EQUILIBRIUM PENETRATION OF A LIQUID INTO A BLIND HOLE WITH TRAPPED GAS
Problems with full solutions

Conventions for all problems

A vertical blind hole has a circular cross-section of diameter d and area A = πd²/4, a depth H, smooth side walls and a flat bottom. Liquid covers the mouth and traps the gas below it. All pressures are absolute.

P₀ is the gas pressure at the moment of sealing, when the gas fills the volume AH. P₁ is the pressure of the liquid at the mouth in the final state, and Pg is the gas pressure in that state. The liquid has surface tension γ and meets the wall at the contact angle θ, measured through the liquid, with 0 ≤ θ ≤ 90°.

The penetration depth x is defined by the gas volume: Vg = A(H − x). For a curved meniscus, x is therefore the depth of the meniscus averaged over the cross-section.

Premises: the gas is ideal, its temperature is the same in the initial and the final state, none of it dissolves or escapes, and the weight of the liquid is left out. The gas is free of vapour in Problems 1 to 4. Vapour enters in Problem 5.

PROBLEM 1. The capillary pressure (5 points)

(a) Use a small displacement of the contact line to find the difference Pg − P₁ at equilibrium.
(b) Confirm the result from the curvature of the meniscus.

Solution

(a) Let the contact line move down the side wall by dz, while the meniscus keeps its shape. The area of the liquid–gas surface does not change. A strip of wall of area πd dz changes from dry to wet, so that the surface energy changes by

dE = πd (γSL − γSV) dz,

where γSL and γSV are the energies per area of the wall against liquid and against gas. Young's law for a contact line at equilibrium, γSV − γSL = γ cos θ, turns this into

dE = −πd γ cos θ dz.

The gas volume shrinks by A dz. The work done against the pressure difference is (Pg − P₁)A dz. At equilibrium the sum of the two terms is zero:

(Pg − P₁) πd²/4 = πd γ cos θ.

Hence

Pg − P₁ = Pc, with Pc = 4γ cos θ/d.   (1)

(b) Each fluid has a uniform pressure, so the pressure jump is the same at every point of the meniscus. By Laplace's law the mean curvature is then uniform, and the axially symmetric meniscus that spans the hole is part of a sphere. For θ < 90°, a sphere that meets the wall at the angle θ has the radius R = d/(2 cos θ). Laplace's law gives the jump 2γ/R = 4γ cos θ/d, in agreement with (1). The higher pressure is on the concave side, which is the gas side. At θ = 90° the meniscus is flat and both expressions vanish.

PROBLEM 2. Penetration at unchanged liquid pressure (6 points)

The liquid seals the hole at the pressure P₀ and stays at that pressure, so P₁ = P₀.

(a) Find x/H at equilibrium.
(b) Write the result as a function of d, and find the diameter at which the hole is half filled.
(c) How does the penetrated fraction depend on H?

Solution

(a) The amount of gas and its temperature are the same at the beginning and at the end. Boyle's law gives

P₀ AH = Pg A(H − x).   (2)

Equation (1) with P₁ = P₀ gives Pg = P₀ + Pc. Inserted into (2), this yields

1 − x/H = P₀/(P₀ + Pc),

and therefore

x/H = Pc/(P₀ + Pc).   (3)

(b) Divide the numerator and the denominator of (3) by Pc, for θ < 90°. Since Pc is inversely proportional to d,

x/H = 1/(1 + d/d½), with d½ = 4γ cos θ/P₀.   (4)

At d = d½ the capillary pressure equals P₀ and the fraction is 1/2. A narrower hole fills to a larger fraction, and a wider hole to a smaller one.

(c) H does not appear on the right-hand side of (3). Two holes of the same diameter but different depths fill to the same fraction, and the length H − x of the remaining gas column is proportional to H.

PROBLEM 3. Stability of the equilibrium (7 points)

Keep P₁ = P₀ and take θ < 90°. Let u = x/H and k = Pc/P₀.

(a) Set up the thermodynamic potential of the gas, the wall and the liquid reservoir as a function of u.
(b) Show that (3) is its single minimum for 0 ≤ u < 1.
(c) Find the change of the potential between u = 0 and the minimum.

Solution

(a) Three terms depend on x. The zero is the state x = 0 with the curved meniscus already formed.

Gas: at constant temperature the free energy rises by the work of compression. With Pg = P₀H/(H − x), this work is

∫ Pg A dx = −P₀AH ln(1 − u).

Reservoir: the liquid advances at the constant pressure P₀ and contributes −P₀Ax = −P₀AH u.

Wall: by Problem 1 the wetting of the side wall contributes −πdγ cos θ x = −PcAx = −P₀AH ku.

The sum, divided by P₀AH, is

φ(u) = −(1 + k)u − ln(1 − u).   (5)

(b) The first derivative is

φ′(u) = −(1 + k) + 1/(1 − u).

It vanishes at 1 − u = 1/(1 + k), that is, at u = k/(1 + k). With k = Pc/P₀ this is equation (3). The second derivative,

φ″(u) = 1/(1 − u)²,

is positive throughout 0 ≤ u < 1. The first derivative therefore rises steadily and has one zero, and this zero is a minimum. A meniscus displaced from it in either direction is driven back.

(c) Inserting u = k/(1 + k) into (5) gives

φmin = ln(1 + k) − k.   (6)

This expression is zero at k = 0, and its derivative with respect to k is −k/(1 + k), which is negative for k > 0. Hence φmin < 0 for every k > 0: the entry of the liquid lowers the potential.

PROBLEM 4. Sealing at reduced pressure, then venting (7 points)

The liquid seals the hole at P₀. Afterwards the chamber is vented, and the liquid pressure rises to P₁ > P₀ while the liquid continues to cover the mouth.

(a) Find x/H after venting.
(b) Show that the result does not depend on whether the meniscus reaches the equilibrium (3) before venting.
(c) Compare the remaining gas column with that of a hole sealed at P₁ from the start.
(d) What remains of the penetration at θ = 90°?

Solution

(a) Boyle's law (2) still holds, because the gas was enclosed at P₀. The final gas pressure follows from (1) with the raised liquid pressure: Pg = P₁ + Pc. Therefore

1 − x/H = P₀/(P₁ + Pc),

x/H = (P₁ − P₀ + Pc)/(P₁ + Pc).   (7)

For P₁ = P₀ this becomes (3). Equation (3) thus describes the state before venting, and (7) the state after it.

(b) Suppose that the meniscus first comes to rest according to (3). The gas then fills the fraction P₀/(P₀ + Pc) of the hole at the pressure P₀ + Pc. Venting raises the gas pressure to P₁ + Pc, and Boyle's law for this second step gives

1 − x/H = [P₀/(P₀ + Pc)] · [(P₀ + Pc)/(P₁ + Pc)] = P₀/(P₁ + Pc).

The intermediate pressure cancels. The final state is fixed by the amount of enclosed gas and by the final pressure.

(c) For a hole sealed at P₁, equation (3) with P₁ in place of P₀ gives the gas column HP₁/(P₁ + Pc). For the vented hole, (7) gives HP₀/(P₁ + Pc). The ratio of the second to the first is

P₀/P₁.   (8)

The capillary pressure has dropped out. Under the premises, sealing at reduced pressure shortens the gas column by the same factor in holes of any diameter and at any contact angle in the stated range.

(d) At θ = 90° the capillary pressure is zero. Equation (3) gives no penetration, while (7) gives x/H = 1 − P₀/P₁. The rise of the liquid pressure alone pushes the meniscus into the hole.

PROBLEM 5. Vapour in the trapped gas (6 points)

At the moment of sealing, the gas of total pressure P₀ contains vapour of the liquid at the partial pressure Pv < P₀. As the gas is compressed, vapour condenses, so that its partial pressure stays at Pv. The effect of the curvature of the meniscus on Pv is left out.

(a) Generalise (7).
(b) Does the vapour increase or decrease the penetration?
(c) Generalise the ratio (8).

Solution

(a) Boyle's law now applies to the part of the gas that does not condense. Its partial pressure is P₀ − Pv at the beginning and Pg − Pv = P₁ + Pc − Pv at the end:

(P₀ − Pv) H = (P₁ + Pc − Pv)(H − x).

The condensed vapour joins the liquid. This needs no further term, because x is defined by the gas volume. The remaining gas column is

H − x = H (P₀ − Pv)/(P₁ + Pc − Pv),   (9)

and the penetrated fraction is

x/H = (P₁ − P₀ + Pc)/(P₁ + Pc − Pv).   (10)

With P₁ = P₀ the fraction before venting is Pc/(P₀ + Pc − Pv). With Pv = 0, equation (10) returns to (7).

(b) The numerator of (10) is the same as in (7) and is positive. The denominator is smaller by Pv. The vapour therefore increases the penetration. As P₀ approaches Pv, the gas column (9) shrinks to zero, because no permanent gas is left to support the meniscus.

(c) A hole sealed at P₁ with the same vapour pressure keeps the column H(P₁ − Pv)/(P₁ + Pc − Pv). The ratio of the vented column (9) to this one is

(P₀ − Pv)/(P₁ − Pv).   (11)

For 0 < Pv < P₀ < P₁ it is smaller than P₀/P₁.

PROBLEM 6. When does the contact line reach the bottom? (7 points)

The liquid runs ahead along the wall, so the contact line lies deeper than the mean depth x. The preceding formulas require a contact line on the side wall. Take θ < 90°.

(a) Find the distance δ between the contact line and the mean depth x.
(b) Find the lowest sealing pressure P* for which the contact line, after venting, is still on the side wall.

Solution

(a) Let a = d/2 and R = a/cos θ. At the distance r from the axis, the meniscus lies above the plane of the contact line by

ζ(r) = √(R² − r²) − √(R² − a²), with √(R² − a²) = a tan θ.

The mean of ζ over the cross-section is δ:

δ = (2/a²) ∫ ζ(r) r dr, taken from r = 0 to r = a.

The first term of ζ contributes (2/(3a²)) [R³ − (R² − a²)^(3/2)], and the second contributes −a tan θ. With R = a/cos θ,

δ = (d/2) [ 2(1 − sin³θ)/(3 cos³θ) − tan θ ].   (12)

For θ = 0 the meniscus is a hemisphere and (12) gives δ = d/3, which is the volume of the hemisphere, 2πa³/3, divided by πa².

(b) The contact line lies at the depth x + δ. It is on the side wall as long as x + δ ≤ H, that is, H − x ≥ δ. With (9) this condition reads

H (P₀ − Pv)/(P₁ + Pc − Pv) ≥ δ,

or P₀ ≥ P*, with

P* = Pv + (P₁ + Pc − Pv) δ/H.   (13)

Below P* the contact line meets the bottom before the pressures balance, and equations (9) and (10) no longer describe the final state. At fixed d and θ, the excess P* − Pv is inversely proportional to H.

PROBLEM 7. Copper plating electrolyte in a via (12 points)

A blind via has the diameter d = 1000 nm and the depth H = 10000 nm. Copper plating electrolyte covers it at the reduced pressure P₀ = 10 kPa, and the chamber is then vented to P₁ = 100 kPa. The same electrolyte serves for prewetting and for plating. The model electrolyte has an assumed surface tension γ = 0.07 N/m, an assumed contact angle θ = 60° on the via wall and an assumed vapour pressure Pv = 3 kPa. The gas contains vapour at this pressure when the via is sealed.

(a) Calculate the capillary pressure, and the half-filling diameter of (4) for dry gas sealed at P₁.
(b) Calculate x/H and the remaining gas column for three cases: sealed at P₁; sealed at P₀ before venting; sealed at P₀ after venting. Treat the gas first as dry and then with its vapour.
(c) Check that the contact line is on the side wall.
(d) Which sealing pressure leaves a gas column of 200 nm after venting?
(e) Give an upper bound for the gas column after venting that does not require the contact angle.

Solution

(a) From (1), Pc = 4γ cos θ/d = 140 kPa. The half-filling diameter with P₁ in place of P₀ is 1400 nm. The via is narrower than this, so dry gas sealed at P₁ is compressed to less than half of the via.

(b) Dry gas, from (3) and (7):

Sealed at P₁: x/H = 0.583, gas column 4170 nm
Sealed at P₀, before venting: x/H = 0.933, gas column 667 nm
Sealed at P₀, after venting: x/H = 0.958, gas column 417 nm

Gas with vapour, from (9) and (10):

Sealed at P₁: x/H = 0.591, gas column 4090 nm
Sealed at P₀, before venting: x/H = 0.952, gas column 476 nm
Sealed at P₀, after venting: x/H = 0.970, gas column 295 nm

The reduced sealing pressure shortens the final column by the factor 0.100 for dry gas, from (8), and by the factor 0.0722 with vapour, from (11).

How does the remaining gas column depend on the diameter of the via? The plot shows the three cases for gas with vapour, with H = 10000 nm, P₀ = 10 kPa, P₁ = 100 kPa, Pv = 3 kPa, γ = 0.07 N/m and θ = 60° held fixed. The column after venting stays below that of the via sealed at P₁ by the same factor at every diameter, while venting itself changes the column very little in the narrowest vias and strongly in the widest.

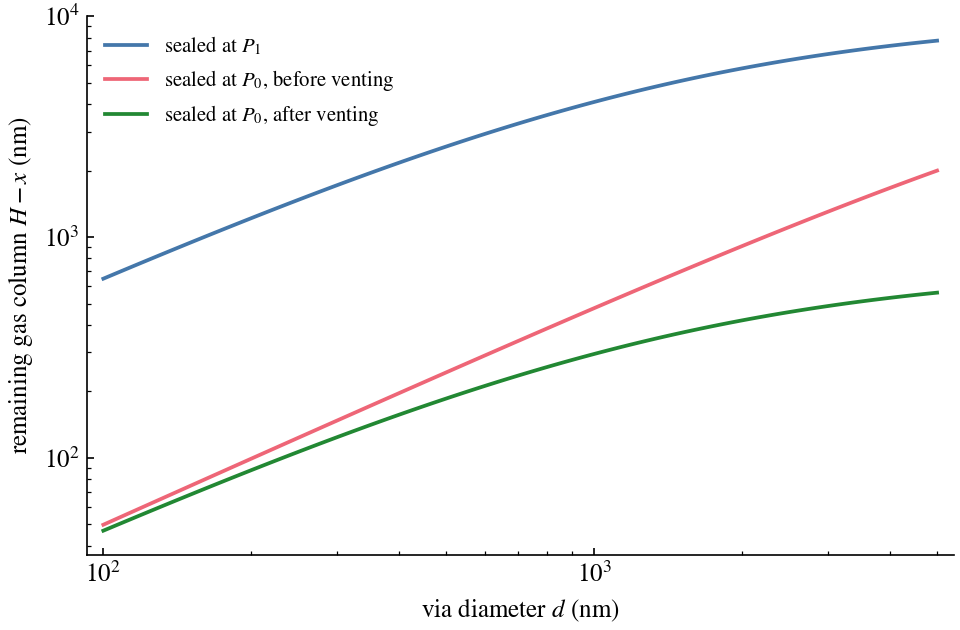

(c) Equation (12) gives δ = 68.6 nm. The shortest column in (b) is the one with vapour after venting, and it is longer than δ. The contact line is on the side wall in all six cases. The limit (13) is P* = 4.63 kPa, which lies below the chosen P₀.

(d) Solving (9) for the sealing pressure gives

P₀ = Pv + (P₁ + Pc − Pv)(H − x)/H.

With H − x = 200 nm the result is P₀ = 7.74 kPa. The prescribed column is longer than δ, so the condition of Problem 6 is met.

(e) For contact angles up to 90° the capillary pressure is not negative. Setting Pc = 0 in (9) makes the denominator as small as possible and gives

H − x ≤ H (P₀ − Pv)/(P₁ − Pv) = 722 nm.

The bound holds for every contact angle from 0 to 90° that leaves the contact line on the side wall. It contains neither γ nor d.

Final result for the model via: after sealing at 10 kPa and venting to 100 kPa, the electrolyte fills the fraction 0.970 of the depth, and a gas column of mean length 295 nm remains at the bottom.